# Thermionic emission and diffusion in series: holes crossing a Schottky barrier on p-type diamond

## 1. Premises and conventions

I want the current of holes from a p-type semiconductor into a metal when two processes limit it together: drift and diffusion through the depletion layer, and emission over the barrier top. The metal fills $x<0$ and the semiconductor $x>0$.

For holes I use an energy scale that increases downward in the usual band diagram. The hole potential energy is

$$U(x)=E_{F,m}-E_v(x),$$

where $E_{F,m}$ is the Fermi level of the metal and $E_v$ the valence band edge, both as electron energies. The barrier is $U(0)=\Phi$, an energy. In the layer $0<x<W$, $U$ falls from $\Phi$ towards the bulk, so the barrier top lies at $x=0$.

The bias $V$ is positive when the semiconductor is positive with respect to the metal. This is forward bias. The current density $J$ is positive when holes flow from semiconductor to metal, that is, towards negative $x$.

I take these premises:

1. The holes are non-degenerate and occupy one isotropic parabolic band of mass $m$, at the uniform temperature $T$.
2. Inside the layer they obey the drift-diffusion equation with the Einstein relation $D=\mu kT/q$.
3. The state is steady, with no generation or recombination in the layer and no electron current.
4. Holes cross the top by thermal emission, without tunnelling. The barrier $\Phi$ does not depend on bias, and there is no image force.
5. At the top, the stream of holes into the metal is that of a Maxwell distribution with the local density $p(0)$. The stream coming back from the metal keeps its equilibrium value under bias.
6. The hole quasi-Fermi energy at $x=W$ is $qV$ above that of the metal. Thus $V$ denotes the voltage across the layer and the interface, without any ohmic drop elsewhere.

## 2. The emission velocity

I first need the one-way stream through the plane $x=0$. Let $v$ be the velocity component directed into the metal. Its normalised Maxwell distribution is

$$f(v)=\sqrt{\frac{m}{2\pi kT}}\;e^{-mv^2/2kT}.$$

Holes with $v>0$ cross into the metal, and their number per area and time is

$$p(0)\int_0^\infty v f(v)\,dv=p(0)\sqrt{\frac{m}{2\pi kT}}\;\frac{kT}{m}=p(0)\,v_R,\qquad v_R=\sqrt{\frac{kT}{2\pi m}}.$$

At zero bias the net current vanishes, so the return stream must equal $v_Rp_0$, where $p_0$ is the equilibrium density at the top. By premise 5 this return stream persists under bias. The boundary condition is therefore

$$J=q\,v_R\,[\,p(0)-p_0\,]. \tag{1}$$

With the effective density of states $N_v=2(2\pi mkT/h^2)^{3/2}$, Boltzmann statistics give

$$p_0=N_v\,e^{-\Phi/kT}. \tag{2}$$

The product of $N_v$ and $v_R$ has a familiar form:

$$qN_vv_R=2q\,\frac{(2\pi mkT)^{3/2}}{h^3}\sqrt{\frac{kT}{2\pi m}}=\frac{4\pi qm(kT)^2}{h^3}=A^*T^2,$$

with the Richardson constant $A^*=4\pi qmk^2/h^3$ for the mass $m$.

## 3. Drift and diffusion as one gradient

The electric field along $+x$ is $\mathcal E=-U'/q$, where a prime means $d/dx$. The hole current along $+x$ is $q\mu p\mathcal E-qDp'$. Since $J$ is counted towards the metal, I reverse the sign:

$$J=\mu pU'+qDp'. \tag{3}$$

I define the hole quasi-Fermi energy $\zeta(x)$ on the same scale as $U$ by

$$p=N_v\,e^{(\zeta-U)/kT}.$$

Differentiation gives $p'=p(\zeta'-U')/kT$. I insert this in (3) and use $qD/kT=\mu$:

$$J=\mu pU'+\mu p(\zeta'-U')=\mu p\,\zeta'.$$

The two terms in $U'$ have cancelled. This equation still contains $p$, which depends on $\zeta$, so I change the variable to

$$u(x)=e^{\zeta(x)/kT},\qquad u'=u\,\zeta'/kT.$$

Then $p=N_ve^{-U/kT}u$, and

$$J=\mu N_ve^{-U/kT}\,u\,\zeta'=\mu kT\,N_ve^{-U/kT}u'=qDN_v\,e^{-U/kT}\,u'. \tag{4}$$

The problem has become linear in $u$ for a given $U(x)$.

## 4. Integration through the layer

By premise 3 the continuity equation makes $J$ independent of $x$. I divide (4) by $qDN_ve^{-U/kT}$ and integrate from the top to the edge of the layer:

$$u(W)-u(0)=\frac{J}{qN_v}\int_0^W\frac{e^{U(x)/kT}}{D}\,dx.$$

The largest value of the exponential is at the top. I take it out of the integral and define the diffusion velocity $v_D$ by

$$\boxed{\;\frac1{v_D}=\int_0^W\frac{e^{[U(x)-\Phi]/kT}}{D}\,dx\;} \tag{5}$$

The integrand is an inverse velocity per length, so $v_D$ is a velocity. The definition also covers a diffusivity that varies with position. The integrated equation becomes

$$u(W)-u(0)=\frac{J\,e^{\Phi/kT}}{qN_v}\,\frac1{v_D}. \tag{6}$$

## 5. Joining the two processes

At the top, $p(0)=N_ve^{-\Phi/kT}u(0)$. With (2), the boundary condition (1) reads

$$J=qv_RN_ve^{-\Phi/kT}[u(0)-1],$$

or, solved for the step in $u$ at the interface,

$$u(0)-1=\frac{J\,e^{\Phi/kT}}{qN_v}\,\frac1{v_R}. \tag{7}$$

I add (6) and (7). The unknown $u(0)$ drops out, and premise 6 supplies $u(W)=e^{qV/kT}$:

$$e^{qV/kT}-1=\frac{J\,e^{\Phi/kT}}{qN_v}\left(\frac1{v_R}+\frac1{v_D}\right).$$

Solving for the current gives the thermionic-emission-diffusion law of Crowell and Sze, here for holes:

$$\boxed{\;J=\frac{qN_vv_R}{1+v_R/v_D}\;e^{-\Phi/kT}\left(e^{qV/kT}-1\right)\;} \tag{8}$$

The reciprocal velocities add like resistances in series. If $v_D\gg v_R$, the prefactor tends to $qN_vv_R=A^*T^2$, which is Bethe's thermionic emission. If $v_D\ll v_R$, it tends to $qN_vv_D$, which is the diffusion result.

The same algebra holds for electrons in an n-type semiconductor. There $U=E_c-E_{F,m}$, $N_v$ becomes $N_c$, $D$ is the electron diffusivity, $V$ is positive when the metal is positive, and $J$ is the magnitude of the charge flow carried by electrons into the metal.

## 6. What happens to the density at the top

Equations (7) and (8) also fix the quasi-Fermi energy at the interface:

$$u(0)=1+\frac{v_D}{v_R+v_D}\left(e^{qV/kT}-1\right),\qquad \zeta(0)=kT\ln u(0). \tag{9}$$

Because $p(0)/p_0=u(0)$, this is also the ratio of the hole density at the top to its equilibrium value.

For $v_D\gg v_R$ it approaches $e^{qV/kT}$. The quasi-Fermi energy is then flat through the layer, and its drop $qV$ occurs at the interface. For $v_D\ll v_R$ at fixed $V$, $u(0)$ approaches 1. The density at the top then stays at its equilibrium value, and the drop occurs inside the layer. Between these limits the quantity $qV-\zeta(0)$ measures the part lost to diffusion.

## 7. The diffusion velocity of a depletion layer

To evaluate (5), I add three premises. The layer has the uniform charge density $-qN$, where $N$ is the acceptor density. The mobile charge in it is neglected, and the field vanishes at $x=W$. I also take $\mu$, and hence $D$, as uniform and independent of the field.

With permittivity $\varepsilon=\varepsilon_r\varepsilon_0$, Poisson's equation is $\mathcal E'=-qN/\varepsilon$. Its solution is

$$\mathcal E(x)=\frac{qN}{\varepsilon}(W-x),\qquad \mathcal E_m=\mathcal E(0)=\frac{qNW}{\varepsilon}.$$

The field is largest at the interface. From $U'=-q\mathcal E$,

$$U(x)=\Phi-\frac{q^2N}{\varepsilon}\left(Wx-\frac{x^2}{2}\right). \tag{10}$$

Let $q\psi=\Phi-U(W)$ be the total band bending. Equation (10) at $x=W$ gives $\psi=qNW^2/2\varepsilon$, so

$$W=\sqrt{\frac{2\varepsilon\psi}{qN}},\qquad \mathcal E_m=\frac{2\psi}{W}=\sqrt{\frac{2qN\psi}{\varepsilon}}. \tag{11}$$

The bulk hole density $p_b$ connects $\psi$ to the bias. At $x=W$, $p_b=N_ve^{[qV-U(W)]/kT}$, hence $U(W)=qV+\xi$ with $\xi=kT\ln(N_v/p_b)$. The band bending is

$$q\psi=\Phi-\xi-qV. \tag{12}$$

The depletion picture requires $\psi>0$, so the bias must stay below $(\Phi-\xi)/q$.

Now I set $y=x/W$ and $\beta=q\psi/kT$. The exponent in (5) becomes $-\beta(2y-y^2)$, and

$$\frac1{v_D}=\frac WD\int_0^1e^{-\beta(2y-y^2)}\,dy.$$

From (11), $W=2\psi/\mathcal E_m=2\beta kT/(q\mathcal E_m)$. With $D=\mu kT/q$ this gives $W/D=2\beta/(\mu\mathcal E_m)$. Therefore

$$v_D=\frac{\mu\mathcal E_m}{F(\beta)},\qquad F(\beta)=2\beta\int_0^1e^{-\beta(2y-y^2)}\,dy. \tag{13}$$

For large $\beta$ I substitute $w=2y-y^2$. Then $1-w=(1-y)^2$ and $dy=dw/(2\sqrt{1-w})$, so

$$F(\beta)=\beta\int_0^1\frac{e^{-\beta w}}{\sqrt{1-w}}\,dw.$$

The factor $(1-w)^{-1/2}=1+w/2+3w^2/8+\dots$ is smooth at $w=0$ and integrable up to $w=1$. Watson's lemma then permits integration term by term, with $\beta\int_0^\infty w^ne^{-\beta w}dw=n!/\beta^n$:

$$F(\beta)\sim1+\frac1{2\beta}+\frac3{4\beta^2}+\dots \tag{14}$$

Thus $v_D\to\mu\mathcal E_m$ when the band bending is many times $kT$. In this limit the diffusion velocity is the drift velocity that the mobility assigns to the maximum field.

The place where the resistance to diffusion sits follows from the same integral. Near the top, $U\approx\Phi-q\mathcal E_mx$, so the integrand of (5) decays over the length

$$\ell=\frac{kT}{q\mathcal E_m}=\frac{W}{2\beta}.$$

The share of $1/v_D$ that arises between the top and $x=3\ell$ is

$$s_3=\frac{\int_0^{3/2\beta}e^{-\beta(2y-y^2)}dy}{\int_0^1e^{-\beta(2y-y^2)}dy},$$

which tends to $1-e^{-3}$ for large $\beta$.

## 8. Bethe's condition in terms of the mean free path

I now ask what $v_D\gg v_R$ means for scattering. I take a momentum relaxation time $\tau$ independent of energy, so that $\mu=q\tau/m$, and define the mean free path as $\lambda=\bar v\tau$. The mean thermal speed is

$$\bar v=\sqrt{\frac{8kT}{\pi m}}=4v_R.$$

Hence $\tau=\lambda/4v_R$ and $\mu=q\lambda/(4mv_R)$. Division of (13) by $v_R$ gives

$$\frac{v_D}{v_R}=\frac{q\mathcal E_m\lambda}{4mv_R^2F}=\frac{\pi}{2F(\beta)}\,\frac{q\mathcal E_m\lambda}{kT}, \tag{15}$$

because $mv_R^2=kT/2\pi$. For large $\beta$, where $F\to1$, the thermionic limit thus requires

$$q\mathcal E_m\lambda\gg kT,\qquad\text{or}\qquad \lambda\gg\ell.$$

A hole must gain or lose many times $kT$ in the barrier field over one mean free path.

## 9. Slope of the characteristic

The velocity $v_D$ depends on bias through $\psi$, so the logarithmic slope of $J(V)$ differs from that of the factor $e^{qV/kT}-1$. I derive the correction at fixed $\Phi$, $N$, $p_b$, $\mu$ and $T$.

With $t=1-y$, and then $s=\sqrt\beta\,t$, the integral in (13) gives

$$F=2\sqrt\beta\,G,\qquad G(\beta)=e^{-\beta}\int_0^{\sqrt\beta}e^{s^2}ds.$$

Since $\mathcal E_m\propto\sqrt\beta$, (13) shows that $v_D\propto1/G$. The product rule gives $dG/d\beta=-G+1/(2\sqrt\beta)$, so

$$\frac{d\ln v_D}{d\beta}=1-\frac1{2\sqrt\beta\,G}=1-\frac1F.$$

By (12), $d\beta/dV=-q/kT$. The prefactor of (8) is proportional to $(1/v_R+1/v_D)^{-1}$, and its logarithm changes by $v_R/(v_R+v_D)$ times the change of $\ln v_D$. The slope is

$$S=\frac{kT}{q}\frac{d\ln J}{dV}=\frac{1}{1-e^{-qV/kT}}-\frac{v_R}{v_R+v_D}\left(1-\frac1F\right). \tag{16}$$

The second term is the effect of diffusion. Where $F>1$, it lowers the slope, because forward bias weakens the field at the top.

## 10. Illustration: p-type diamond at 600 K

I evaluate a model contact at $T=$ 600 K and a forward bias of 0.3 V. The static dielectric constant of diamond is 5.7, as compiled by the Ioffe Institute for 300 K. I assume the same value at the working temperature.

The other parameters are assumed, and the results belong to this model:

- hole barrier $\Phi=$ 1.2 eV;
- hole mass $m=$ 0.8 $m_e$;
- hole mobility $\mu=$ 300 cm²/(V s);
- acceptor density $N=$ 10¹⁶ cm⁻³, all charged inside the layer;
- bulk hole density $p_b=$ 5 × 10¹⁵ cm⁻³, below $N$ because some acceptors in the neutral bulk are uncharged.

The thermal energy is $kT=$ 51.7 meV. The band has $N_v=$ 5.08 × 10¹⁹ cm⁻³, so $p_b/N_v=$ 9.85 × 10⁻⁵, consistent with non-degenerate statistics. The bulk term is $\xi=$ 0.477 eV. Equation (12) then gives $\psi=$ 0.423 V, or $\beta=$ 8.18.

The remaining steps follow (11), (13), (15) and (8):

| Quantity | Value |
|---|---|
| Layer width $W$ | 163 nm |
| Maximum field $\mathcal E_m$ | 5.18 × 10⁴ V/cm |
| Emission velocity $v_R$ | 4.25 × 10⁶ cm/s |
| Drift value $\mu\mathcal E_m$ | 1.55 × 10⁷ cm/s |
| Correction $F(\beta)$ | 1.079 |
| Diffusion velocity $v_D$ | 1.44 × 10⁷ cm/s |
| Mean free path $\lambda$ | 23.2 nm |
| Length $\ell$ | 9.98 nm |
| Ratio $q\mathcal E_m\lambda/kT$ | 2.33 |

The ratio in the last row lies between 1 and 5, so the strong inequality of Bethe's theory is not met. The factor $1/(1+v_R/v_D)$ equals 0.772, and this is the fraction of the thermionic current that remains. Of the diffusion resistance, a share $s_3=$ 0.915 lies within $3\ell$ of the top.

Thermionic emission alone would give 0.951 A/cm². The combined law (8) gives

$J=$ **0.734 A/cm²**.

The plot below shows the current density (8) and its two limits against the hole mobility, with the temperature of 600 K, the bias of 0.3 V and the other parameters of the model contact held fixed. The limits cross at $\mu=$ 88.6 cm²/(V s), where $v_D=v_R$ and the combined current is half of either limit. The assumed mobility of 300 cm²/(V s) lies on the thermionic side of this crossing, but still in the range where the combined curve runs visibly below the thermionic limit.

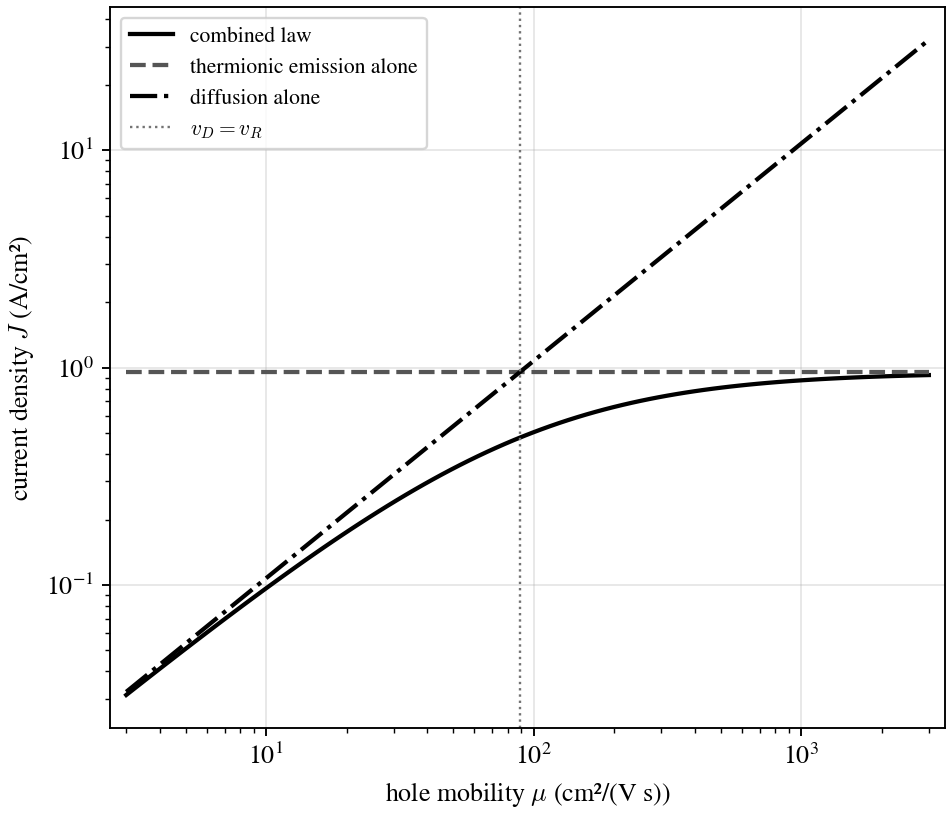

By (9), the quasi-Fermi energy drops by 13.3 meV inside the layer. The remaining 287 meV of $qV$ drop at the interface. The slope from (16) is $S=$ 0.9863. It is below 1, so at this bias the lowering by diffusion exceeds the rise due to the return stream.